# Deep conduction tail in a model of amorphous zinc tin oxide

## Problem

I model the conduction band of amorphous zinc tin oxide as a parabolic band with an assumed isotropic effective mass $m$ of 0.35 electron masses. The electron moves in three dimensions in a Gaussian random potential $V(\mathbf r)$ with zero mean and covariance

$$\langle V(\mathbf r)V(\mathbf r')\rangle=\gamma\,\delta(\mathbf r-\mathbf r').$$

The assumed disorder strength $\gamma$ is 0.05 eV² nm³. The depth $E>0$ is measured downward from the band edge, and the uniform shift of that edge by the disorder is already included in its position.

1. Derive the leading exponent of the density of states $g(E)$ deep in the tail.
2. Evaluate it at $E_1$ = 0.1 eV and $E_2$ = 0.2 eV, and find the factor by which $g$ falls between them.
3. Find the local decay energy of the tail at both depths.
4. Repeat the evaluation at $E_1$ for an assumed lighter mass of 0.25 electron masses, with the same $\gamma$.

## Solution

### The cost of a well

The Gaussian weight of a potential is $e^{-S[V]}$, with

$$S[V]=\frac{1}{2\gamma}\int V^2\,d^3r .$$

My premise is the optimum-fluctuation principle: deep in the tail, $\ln g(E)=-S_{\min}(E)$ to leading order. Here $g$ is divided by a fixed reference density, and $S_{\min}$ is the smallest cost of a potential whose ground state lies at $-E$. Prefactors are dropped.

Let $\psi$ be that ground state, real and normalised, with kinetic energy

$$T=\frac{\hbar^2}{2m}\int|\nabla\psi|^2\,d^3r .$$

Then $-E=T+\int V\psi^2\,d^3r$, and the Cauchy–Schwarz inequality gives

$$E+T=-\int V\psi^2\,d^3r\le\Big(\int V^2\,d^3r\Big)^{1/2}\Big(\int\psi^4\,d^3r\Big)^{1/2}.$$

Hence

$$S\ge\frac{(E+T)^2}{2\gamma\int\psi^4\,d^3r}.$$

### The best size

I separate shape from size by writing $\psi(\mathbf r)=a^{-3/2}N^{-1/2}\varphi(\mathbf r/a)$. With the dimensionless integrals

$$N=\int\varphi^2\,d^3x,\qquad K=\int|\nabla\varphi|^2\,d^3x,\qquad Q=\int\varphi^4\,d^3x,$$

I get

$$T=\frac{\hbar^2K}{2ma^2N},\qquad \int\psi^4\,d^3r=\frac{Q}{a^3N^2}.$$

Eliminating $a$ in favour of $T$ turns the bound into

$$S\ge\frac{1}{2\gamma}\left(\frac{\hbar^2}{2m}\right)^{3/2}\frac{K^{3/2}N^{1/2}}{Q}\,\frac{(E+T)^2}{T^{3/2}}.$$

The last factor is stationary when $2/(E+T)=3/(2T)$, so $T=3E$. It diverges at both ends of the range of $T$, so this is its minimum, with value $16E^{1/2}/(3\sqrt3)$. Collecting factors,

$$S_{\min}=C\,\frac{\hbar^3E^{1/2}}{m^{3/2}\gamma},\qquad C=\frac{4}{3\sqrt6}\,\inf_\varphi\frac{K^{3/2}N^{1/2}}{Q}.$$

So far this is a lower bound on the cost. To show that it can be approached, I take any shape $\varphi$, choose $a$ so that $T=3E$, and set $V=-\lambda\psi^2$ with $\lambda=4E/\int\psi^4\,d^3r$. The energy expectation in $\psi$ is $3E-4E=-E$, so the ground state lies at $-E$ or below. Scaling the well down by a factor between 0 and 1 brings the ground state to $-E$ and does not raise the cost. That cost is therefore at most the bound evaluated with this $\varphi$, and taking the infimum over shapes closes the gap. The Gagliardo–Nirenberg inequality in three dimensions ensures $C>0$. The law is

$$\boxed{\ln g(E)=-C\,\frac{\hbar^3E^{1/2}}{m^{3/2}\gamma}}$$

to leading order.

### The constant

Every trial shape gives an upper bound on $C$. A Gaussian gives $(2\pi)^{3/2}$, which is 15.7. I get a lower value from

$$\varphi(x)=\frac{1}{\cosh x\,\sqrt{1+3x^2}},$$

for which numerical integration gives $N$ = 1.92, $K$ = 3.82 and $Q$ = 0.421. The resulting bound is

$C_\varphi$ = 13.40.

I check it by solving for the bound state of the well itself. In units where $\hbar^2/2m=1$, the well is $-v\varphi^2$ with $v=\frac{4}{3}\,\frac{K}{Q}$ = 12.1. The expectation value in $\varphi$ puts the ground state at or below $-K/(3N)$, which is −0.6622. Diagonalising the radial equation on 150 points with step 1/25 gives $-\varepsilon$ = −0.6670. The cost of this well then corresponds to

$$\frac{v^2Q}{4\sqrt2\,\sqrt{\varepsilon}},$$

or 13.36, which agrees with $C_\varphi$ within one percent. I use $C_\varphi$ below.

### Exponents at the two depths

The mass enters through

$\hbar^2/m$ = 0.218 eV nm².

In these units,

$$S(E)=\frac{C_\varphi\,(\hbar^2/m)^{3/2}E^{1/2}}{\gamma}.$$

At $E_1$, the combination $(\hbar^2/m)^{3/2}E_1^{1/2}$ is 0.0321 eV² nm³. Division by $\gamma$ cancels the units, and multiplication by $C_\varphi$ gives $S(E_1)$ = 8.61. The same steps give $S(E_2)$ = 12.2.

The leading exponential therefore changes between the depths by the factor

$$\frac{g(E_2)}{g(E_1)}\to e^{-[S(E_2)-S(E_1)]},$$

which is 0.0282.

### Local decay energy

I define the local decay energy as $w=(dS/dE)^{-1}$. Since $S\propto E^{1/2}$,

$$w(E)=\frac{2E}{S(E)}\propto E^{1/2}.$$

| Depth (eV) | $S$ | $w$ (meV) |
|---|---|---|
| 0.1 | 8.61 | 23.2 |
| 0.2 | 12.2 | 32.8 |

The decay energy grows with depth, so on a logarithmic scale this tail flattens as it goes down. A simple exponential tail would have a constant $w$.

### The lighter electron

At fixed $E$ and $\gamma$, $S\propto m^{-3/2}$. Lowering the mass from 0.35 to 0.25 electron masses multiplies the exponent by 1.66, so $S(E_1)$ becomes 14.3. The leading exponential at $E_1$ is then 0.00350 times its value for the heavier electron. The lighter electron has the weaker tail because confining it in a well of given size costs more kinetic energy.

Both tails flatten with depth on the logarithmic scale, and the tail of the lighter electron lies lower throughout. The curves show the leading exponential $e^{-S(E)}$ for 0.35 and 0.25 electron masses, with $\gamma$ fixed at 0.05 eV² nm³. The straight line is a simple exponential that touches the heavier electron's tail at $E_1$ = 0.1 eV and keeps the decay energy $w(E_1)$; away from that depth it falls below the tail.

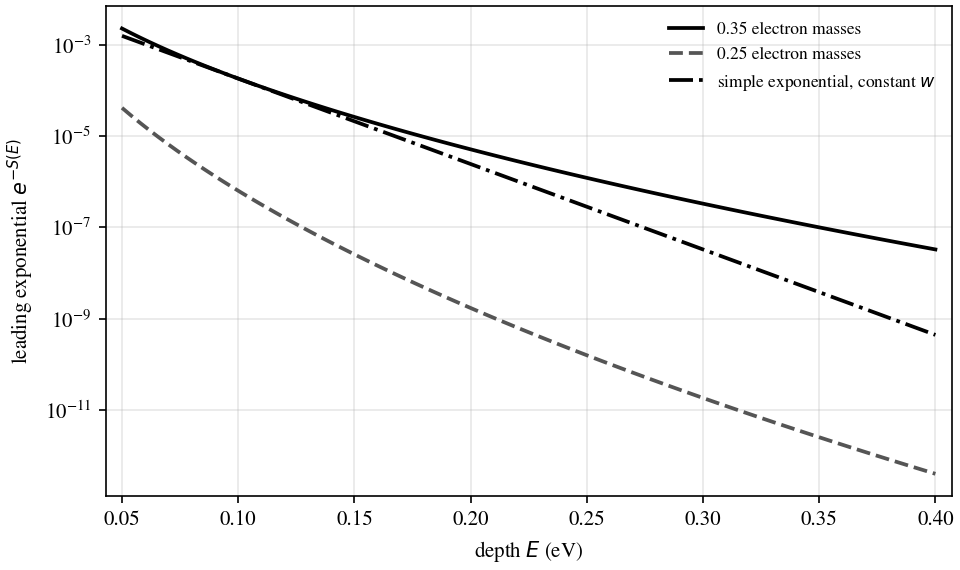

## Result

For the assumed mass and disorder strength, the leading exponents are −8.61 at 0.1 eV and −12.2 at 0.2 eV. Because $C\le C_\varphi$, the magnitudes of these exponents are upper bounds within the model. The density ratios and decay energies are correspondingly lower bounds on their leading-order values. The premises are a parabolic band, delta-correlated Gaussian disorder and the deep-tail limit $S\gg1$.